# Comparing two masses from their waves

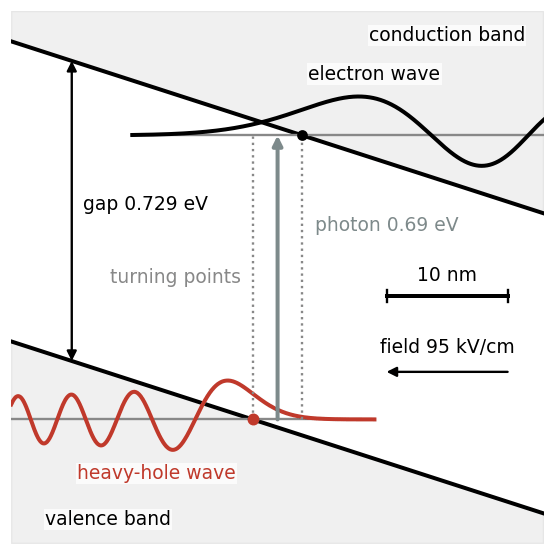

The sketch shows a model direct-gap semiconductor with parabolic bands in a uniform field, without excitons. Horizontal distances are to scale; wave heights are arbitrary. Dots mark the classical turning points.

**(a)** Find the ratio of heavy-hole mass to electron mass, $R=m_h/m_e$.

**(b)** Far below the gap, absorption falls mainly as $e^{-S}$. At fixed field and photon energy, $S\propto\sqrt{m_r}$, where $1/m_r=1/m_e+1/m_h$. By what percentage does $S$ change if only $m_h$ is doubled? If only $m_e$ is doubled?

## Solution

**(a)** Both carriers feel a linear potential of the same steepness, so their waves have the same form, mirrored and stretched. The natural length $\ell$ follows from balancing kinetic energy against the energy gained in the field $F$:

$$\frac{\hbar^2}{2m\ell^2}=eF\ell \quad\Rightarrow\quad \ell\propto m^{-1/3}.$$

Compare matching features. From each dot, go past the first crest to the first trough. Against the 10 nm bar, this distance is about 15 nm for the black wave (rightwards) and 6.6 nm for the red one (leftwards). Hence

$$R\approx\left(\frac{15}{6.6}\right)^3\approx 12.$$

Cubing triples the relative reading error, so an answer between 10 and 13 is reasonable. The masses used for the drawing give 11.3.

**(b)** With $R=12$, $m_r=\frac{12}{13}m_e=0.923\,m_e$.

- Doubling $m_h$: $m_r=\frac{24}{25}m_e=0.960\,m_e$, so $S$ grows by the factor $\sqrt{0.960/0.923}\approx1.02$, or **2%**.
- Doubling $m_e$: $m_r=\frac{24}{14}m_e=1.714\,m_e$, so $S$ grows by the factor $\sqrt{1.714/0.923}\approx1.36$, or **36%**.

The lighter carrier, whose wave reaches further into the gap, controls the exponent.

A larger $S$ need not mean less absorption, however. A heavier electron also raises the joint density of states. Only 40 meV below the gap, close to the photon drawn, that gain wins: in the full model, which includes light holes, raising $m_e$ from 0.0423 to 0.0486 free-electron masses increases absorption from 189 to 202 cm⁻¹.

Run time: a run of the calculation behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
